**Convention.** A domain wall crosses a uniform track of length $L$ under a constant current density $J>0$. The current flows along the whole track, starts with the transit and stops with it. The energy $E$ is the Joule heat in the track, and the delay $t$ is the transit time. With resistivity $\rho$, conducting cross-section $A$ and wall speed $v=\eta J$,

$$E\,t=\frac{\rho A L^3}{\eta^2}.$$

**On "independent of current".** The power is $P=\rho J^2AL$ and the delay is $t=L/(\eta J)$. Since $E=Pt$, the product is $Pt^2$, and the factor $J^2$ in $P$ cancels the factor $J^{-2}$ in $t^2$. The energy alone is $E=\rho AJL^2/\eta$. Doubling $J$ therefore halves the delay and doubles the energy. One power of $L$ comes from the resistance, two from $t^2$.

**On "$\rho A$" in a bilayer.** In a Pt/GdFeCo track let $J$ be the density in the Pt. Both layers carry current under the same electric field $\rho_PJ$. Adding their powers replaces $\rho A$ by

$$K=\rho_PA_P\left(1+\frac{\rho_PA_F}{\rho_FA_P}\right),$$

where $P$ labels Pt and $F$ the ferrimagnet. The product becomes $KL^3/\eta^2$.

**On "$v=\eta J$".** Two coordinates suffice to derive this law: the wall position $q$ and the in-plane angle $\varphi$ of the order parameter $\mathbf n$. Take the rigid profile $\theta=2\arctan e^{(x-q)/\Delta}$, with $\theta$ measured from the film normal $z$ and $\varphi$ from the track axis $x$. The premises are:

- a dissipation function density $\alpha s\,\dot{\mathbf n}^2/2$, where $s$ is the sum of the two sublattice spin densities;
- a net spin density $\delta$, with its sign fixed by the equations below;
- an interfacial chiral energy $-\pi D\cos\varphi$ per wall area, with $D>0$;
- a spin-orbit torque equivalent to the field $bJ\,\mathbf n\times\hat{\mathbf y}$ conjugate to $\mathbf n$, with $b=\hbar\theta_{SH}/(2e d_F)>0$, where $\theta_{SH}$ is the effective spin Hall angle and $d_F$ the ferrimagnet thickness;
- no pinning, inertia or further anisotropy within the plane.

Projecting the field on $\partial\mathbf n/\partial q$ and integrating over $x$ gives the force $\pi bJ\cos\varphi$ per wall area. Its projection on $\partial\mathbf n/\partial\varphi$ is odd about the wall centre and integrates to zero. The two equations are

$$\frac{2\alpha s}{\Delta}\dot q+2\delta\dot\varphi=\pi bJ\cos\varphi,$$

$$2\alpha s\Delta\,\dot\varphi-2\delta\dot q=-\pi D\sin\varphi.$$

**On "near compensation".** At angular-momentum compensation $\delta=0$, so $\varphi=0$ solves the second equation. The first then gives

$$v=\eta J,\qquad \eta=\frac{\pi b\Delta}{2\alpha s}.$$

Within this model the linear law, and with it the constant product, holds at every $J$.

For $\delta\neq0$, set $\dot\varphi=0$ and follow the branch that starts at $\varphi=0$ for $J=0$. Substituting $\dot q=\eta J\cos\varphi$ into the second equation gives $|\tan\varphi|=J/J_D$, hence

$$v=\frac{\eta J}{\sqrt{1+(J/J_D)^2}},\qquad J_D=\frac{\alpha sD}{|\delta|b\Delta}.$$

Delay and energy both grow by the square root, so for steady motion throughout the transit

$$E\,t=\frac{KL^3}{\eta^2}\left[1+\left(\frac{J}{J_D}\right)^2\right].$$

The general statement returns for $\delta\to0$ at fixed $J$, or for $J\to0$ at fixed $\delta$.

**Numbers.** Take $L=$ 1000 nm. All other parameters are assumed, so the results belong to the model:

| Assumed parameter | Value |
|---|---|
| track width | 100 nm |
| Pt thickness | 5 nm |
| ferrimagnet thickness $d_F$ | 5 nm |
| $\rho_P$ | 4 × 10⁻⁷ Ω m |
| $\rho_F$ | 2 × 10⁻⁶ Ω m |
| $\theta_{SH}$ | 0.1 |
| $\Delta$ | 10 nm |
| $\alpha$ | 0.02 |
| $s$ | 5 × 10⁻⁶ J s/m³ |
| $D$ | 10⁻⁴ J/m² |
| $\delta$ off compensation | 10⁻⁷ J s/m³ |

They give $\eta=$ 1.03 × 10⁻⁹ m³/(A s) and $J_D=$ 1.52 × 10¹² A/m².

| $\delta$ | $J$ (A/m²) | $t$ (ns) | $E$ (J) | $Et$ (J s) |
|---|---|---|---|---|
| zero | 5 × 10¹¹ | 1.93 | 1.16 × 10⁻¹³ | 2.25 × 10⁻²² |
| zero | 1.00 × 10¹² | 0.967 | 2.32 × 10⁻¹³ | 2.25 × 10⁻²² |
| as assumed | 5 × 10¹¹ | 2.04 | 1.22 × 10⁻¹³ | 2.49 × 10⁻²² |
| as assumed | 1.00 × 10¹² | 1.16 | 2.78 × 10⁻¹³ | 3.22 × 10⁻²² |

Off compensation, the relative excess of the product reaches 0.1 at $J=J_D\sqrt{0.1}=$ 4.80 × 10¹¹ A/m².

Current density $J$ is varied in the plot of the product $Et$, at $\delta=0$ and at $\delta=$ 10⁻⁷ J s/m³, with $L=$ 1000 nm and the other tabulated parameters held fixed. At compensation the product stays constant, while off compensation it rises quadratically from the same value at $J\to0$. The vertical line marks the current density at which the relative excess reaches 0.1.

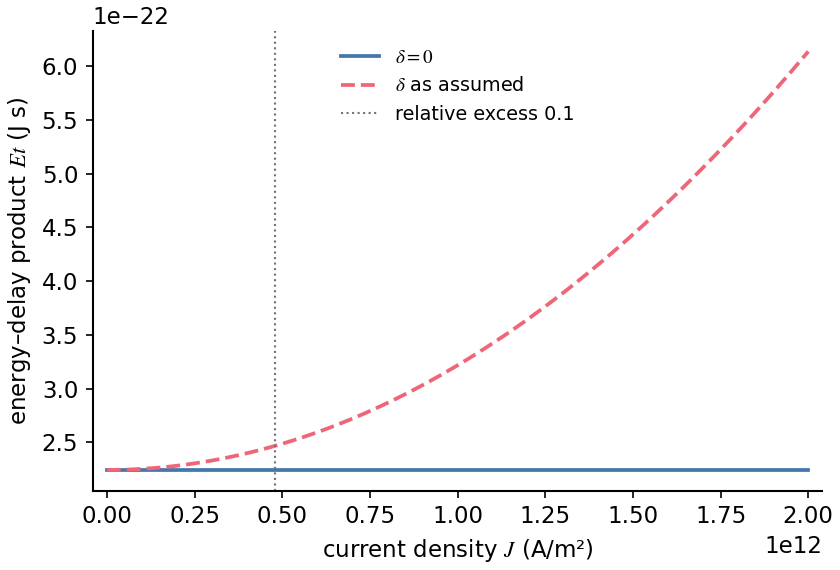

**On "constant current".** At $\delta=0$ the model gives $\dot q=\eta J$ at each instant. Let the density be $J(1+x)$ for the first half of the transit time and $J(1-x)$ for the second, with $0\le x<1$. The delay stays $L/(\eta J)$, while the mean of the squared density rises by $1+x^2$. Thus

$$E\,t=\frac{KL^3}{\eta^2}(1+x^2).$$

The product is independent of the pulse's overall scale, but it depends on the pulse's shape. Within this two-step family the constant pulse gives the minimum.